## Problem

A tuning-fork gyroscope has two equal proof masses, of total mass $m$, which vibrate in antiphase along $x$ with amplitude $X$ and angular frequency $\omega$. The frame turns about $z$ at the rate $\Omega$, and the Coriolis force excites the antiphase sense mode along $y$. The sense mode has angular frequency $\omega_y$ close to $\omega$ and quality factor $Q$. Find the one-sided spectral density $S_\Omega$ of the rate error caused by Brownian force noise, show how it depends on the mode split $\omega_y-\omega$, and find the variance of the integrated angle. Evaluate the results for a silicon-on-insulator tuning fork of mass 10⁻⁶ kg at 2000 Hz with $Q$ = 10⁵.

## Premises and conventions

1. The proof masses are at $\pm(a+x,\;y)$ in the rotating frame, and the rotation axis passes through the origin. Both modes therefore have the modal mass $m$.
2. The drive loop holds $x(t)=X\cos\omega t$ without error.
3. The rate $\Omega$ is constant, and terms of order $\Omega^2$ are dropped.
4. The sense mode is linear, with stiffness $k=m\omega_y^2$ and viscous damping coefficient $c=m\omega_y/Q$. The drive motion acts on it through the Coriolis force alone.
5. The damper is at temperature $T$ and exerts a white random force $F_n(t)$ of zero mean. Classical equipartition holds.
6. The readout of $y(t)$ adds no noise, and $m$, $c$ and $k$ are known.

A one-sided density $S$ is defined over positive frequencies in hertz, so that the variance is $\int_0^\infty S\,df$. White noise of one-sided density $S$ has the two-sided density $S/2$ and hence the autocorrelation $(S/2)\,\delta(t-t')$.

## Step 1: the Coriolis force and the angular gain

In a frame turning at constant $\Omega$ about $z$, the $y$ component of the inertial acceleration of the first mass is

$$\ddot y+2\Omega\dot x-\Omega^2y .$$

The offset $a$ is constant and lies along $x$, so it does not appear here. The second mass has the opposite acceleration. Each mass is $m/2$. Subtracting the second equation of motion from the first therefore gives the total mass $m$ on the left and the difference of the two applied forces on the right. That difference consists of the spring force $-ky$, the damping force $-c\dot y$ and the random force $F_n$. To first order in $\Omega$,

$$m\ddot y+c\dot y+ky=F_C(t)+F_n(t),\qquad F_C=-2m\Omega\dot x .$$

The coupling coefficient is $2m\Omega$ with the same $m$ as in the modal inertia. This is the meaning of unit angular gain. With $\dot x=-\omega X\sin\omega t$,

$$F_C(t)=2m\omega X\,\Omega\,\sin\omega t .$$

## Step 2: the density of the Brownian force

Let $S_F$ be the one-sided density of $F_n$. At $\Omega=0$ the displacement density is $|\chi|^2S_F$. At angular frequency $\nu=2\pi f$ the response is

$$\chi(\nu)=\frac{1}{k-m\nu^2+ic\nu}.$$

Put $\nu=\omega_yu$. Then $k-m\nu^2=k(1-u^2)$ and $c\nu=ku/Q$, so

$$\langle y^2\rangle=\frac{S_F\,\omega_y}{2\pi k^2}\,J,\qquad
J=\int_0^\infty\frac{du}{(1-u^2)^2+u^2/Q^2}.$$

The substitution $u\to1/u$ turns $J$ into the same integral with an extra factor $u^2$ in the numerator. The mean of the two forms is

$$J=\frac12\int_0^\infty\frac{(1+u^2)\,du}{(1-u^2)^2+u^2/Q^2}
=\frac12\int_0^\infty\frac{(1+u^{-2})\,du}{(u-u^{-1})^2+1/Q^2}.$$

Now put $v=u-1/u$. Then $dv=(1+u^{-2})\,du$, and $v$ runs from $-\infty$ to $\infty$:

$$J=\frac12\int_{-\infty}^{\infty}\frac{dv}{v^2+1/Q^2}=\frac{\pi Q}{2}.$$

Equipartition requires $\langle y^2\rangle=k_BT/k$. Hence

$$\frac{S_F\,\omega_yQ}{4k^2}=\frac{k_BT}{k}
\quad\Longrightarrow\quad
S_F=\frac{4k_BT\,k}{\omega_yQ}=4k_BT\,c=\frac{4k_BT\,m\omega_y}{Q}.$$

## Step 3: recovering the force from the displacement

Since the readout is free of noise and the coefficients are known, the total force follows from the measured displacement:

$$F(t)=m\ddot y+c\dot y+ky=F_C(t)+F_n(t).$$

In the frequency domain this is division by $\chi$, which acts on signal and noise alike. The stiffness $k$ sets the size of the displacement but is absent from $F_C+F_n$. At fixed $c$, the mode split therefore has no effect on the rate noise referred to the input.

## Step 4: demodulation

Multiply the recovered force by $\sin\omega t$ and divide by $m\omega X$. The Coriolis part becomes

$$\frac{F_C\sin\omega t}{m\omega X}=2\Omega\sin^2\omega t=\Omega\,(1-\cos2\omega t).$$

An ideal low-pass filter of unit gain, with cutoff $f_c<\omega/2\pi$, removes the oscillating term and leaves $\Omega$. The output is thus correctly scaled as a rate.

The noise part before the filter is the rate error

$$r(t)=\frac{F_n(t)\sin\omega t}{m\omega X}.$$

Since $\langle F_n(t)F_n(t')\rangle=(S_F/2)\,\delta(t-t')$,

$$\langle r(t)r(t')\rangle=\frac{S_F}{2m^2\omega^2X^2}\sin^2\omega t\;\delta(t-t')
=\frac{S_F}{4m^2\omega^2X^2}\,(1-\cos2\omega t)\,\delta(t-t').$$

The constant term describes stationary white noise. The term in $\cos2\omega t$ correlates spectral components whose frequencies differ by $2\omega/2\pi$. Two components passed by the filter lie between $-f_c$ and $f_c$, so they differ by at most $2f_c<2\omega/2\pi$. This term therefore contributes nothing to the filtered noise.

The two-sided density of the filtered rate error is $S_F/(4m^2\omega^2X^2)$. The one-sided density is twice as large:

$$S_\Omega=\frac{S_F}{2m^2\omega^2X^2}=\frac{2k_BT\,c}{m^2\omega^2X^2}.$$

## Step 5: the rate density and the mode split

Inserting $c=m\omega_y/Q$ gives

$$S_\Omega=\frac{2k_BT\,\omega_y}{mQ\,\omega^2X^2}
=\frac{2k_BT}{mQ\,\omega X^2}\left(1+\frac{\omega_y-\omega}{\omega}\right).$$

At fixed $Q$, the split enters through the bracket, because a fixed $Q$ ties the damping coefficient to $\omega_y$. For near-equal mode frequencies, $|\omega_y-\omega|\ll\omega$, the bracket is replaced by one:

$$\boxed{S_\Omega=\frac{2k_BT}{mQ\,\omega X^2}}\qquad\text{in }(\mathrm{rad/s})^2/\mathrm{Hz}.$$

The condition compares the split with $\omega$, not with the resonance width $\omega_y/Q$. The result therefore holds for splits of many resonance widths, provided that they remain small compared with $\omega$.

## Step 6: the angle random walk

The angle error after a time $t$ is the integral of the rate error,

$$\theta_e(t)=\int_0^t r(t')\,dt',\qquad\langle\theta_e\rangle=0 .$$

The delta function removes one of the two time integrals in the variance:

$$\langle\theta_e^2\rangle=\frac{S_F}{2m^2\omega^2X^2}\int_0^t\sin^2\omega t'\,dt'
=\frac{S_\Omega}{2}\left(t-\frac{\sin2\omega t}{2\omega}\right).$$

When $t$ is a whole number of half-periods $\pi/\omega$, the sine vanishes and

$$\boxed{\langle\theta_e^2\rangle=\frac{S_\Omega\,t}{2}}.$$

At other times the variance differs from this line by at most $S_\Omega/(4\omega)$, a bound that does not grow with $t$. The root-mean-square angle error is $N\sqrt t$, with the angle-random-walk coefficient

$$N=\sqrt{\frac{S_\Omega}{2}}=\sqrt{\frac{k_BT}{mQ\,\omega X^2}} .$$

The factor $1/2$ under the first root belongs to the one-sided convention. With a two-sided density, the variance would be that density times $t$.

## Step 7: numerical illustration

The given data are $m$ = 10⁻⁶ kg for both proof masses together, $\omega/2\pi$ = 2000 Hz, $Q$ = 10⁵ and $T$ = 300 K. The drive amplitude is an assumed parameter, $X$ = 5 × 10⁻⁶ m. The values below are those of this model device.

**Matched modes.** With $\omega_y=\omega$:

| Quantity | Value |
|---|---|
| Damping coefficient $c$ | 1.26 × 10⁻⁷ kg/s |
| Force noise $\sqrt{S_F}$ | 4.56 × 10⁻¹⁴ N/√Hz |
| Rate density $S_\Omega$ | 2.64 × 10⁻¹³ (rad/s)²/Hz |
| Rate noise $\sqrt{S_\Omega}$ | 5.14 × 10⁻⁷ (rad/s)/√Hz |
| Rate noise $\sqrt{S_\Omega}$ | 0.106 (°/h)/√Hz |
| Angle random walk $N$ | 0.00125 °/√h |

After 3600 s, which is a whole number of half-periods, the root-mean-square angle error is 2.18 × 10⁻⁵ rad, or 0.00125 degrees.

**Split modes.** Let the sense frequency lie an assumed 10 Hz above the drive frequency, at the same $Q$. The displacement per unit force at the drive frequency, $|\chi(\omega)|$, falls from 633 m/N to 0.632 m/N. The rate density becomes 2.65 × 10⁻¹³ (rad/s)²/Hz, which is 1.005 times its matched value. At the drive frequency, the smaller response reduces the displacement per unit force equally for the Coriolis force and the Brownian force. The division by $\chi$ in Step 3 therefore cancels it from the rate noise. The remaining change is the factor $\omega_y/\omega$ from Step 5.

Does the loss of response caused by a mode split also raise the rate noise? The plot shows $|\chi(\omega)|$ and $S_\Omega$ against the split, each divided by its matched value, with the drive frequency held at 2000 Hz and $Q$ at 10⁵. Beyond the resonance width the response falls by orders of magnitude, while the rate density stays nearly level.

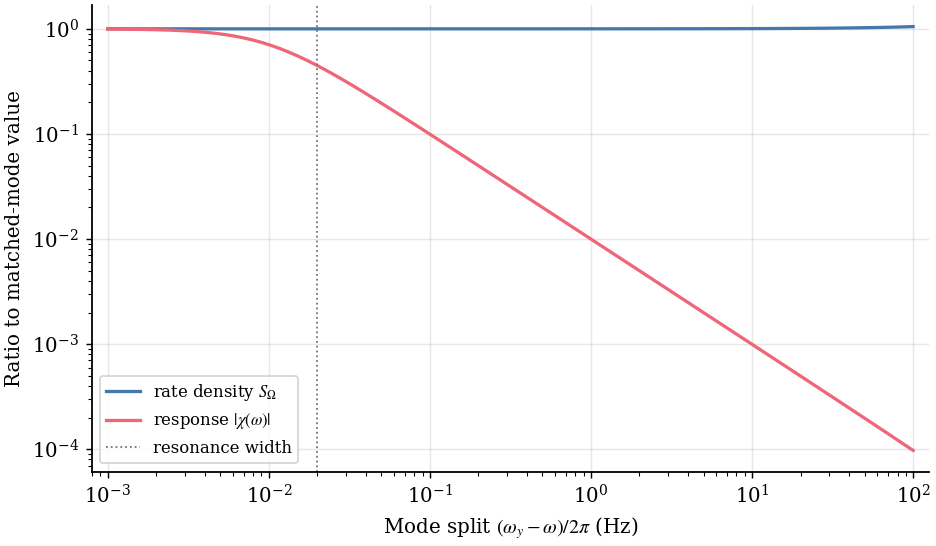

